## Choosing barriers for a temperature-switched product

When a proton can cross either a low, wide barrier L or a higher, narrower barrier H, tunnelling can reverse the main product on cooling. Suppose H is to lead at 200 K and L at 250 K. With L fixed, the design values are the height $V_H$ and width $a_H$ of H. The map comes from thermally averaged transmission through independent Eckart barriers, $V\,\mathrm{sech}^2(x/a)$, for unbound reactants. Below each curve H is faster at that temperature; above it, L is.

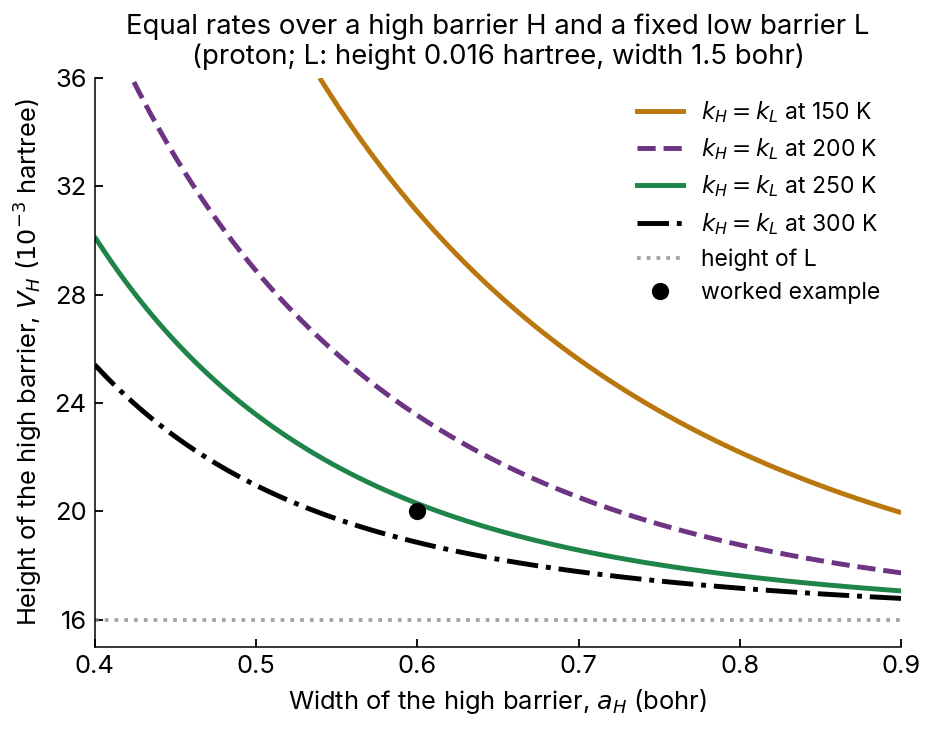

Suitable designs lie in the strip between the solid green and dashed purple curves. The black marker misses it narrowly: its H channel still leads at 250 K. Keeping $a_H = 0.6$ bohr and raising $V_H$ to $22\times10^{-3}$ hartree brings the design near the middle of the strip.

The selectivity there can be estimated. At the marker, $k_H/k_L$ is 16 at 200 K, and it falls to 1 at the purple curve, about 3.5 units higher. This gives a slope of $\ln 16/3.5 \approx 0.8$ per $10^{-3}$ hartree. If the logarithm is taken as linear in height, the new design favours the intended product by between 3:1 and 4:1 at both temperatures.

Tolerance sets the width. If $V_H$ is uncertain by $\pm1\times10^{-3}$ hartree, the strip must be at least 2 units tall; the place where it thins to that marks the largest admissible $a_H$. Narrower barriers allow more error in height, but hardly any more in width: for $V_H$ between 20 and 28 units, the strip stays roughly 0.1 bohr across.

Barrier shape needs its own margin. For the marked design, Gaussian barriers with the same heights and top curvatures move the crossover from 257 K to 279 K, nearly half the 50 K switching interval. A real system therefore needs its computed barrier profiles, with zero-point corrections, before the values are fixed.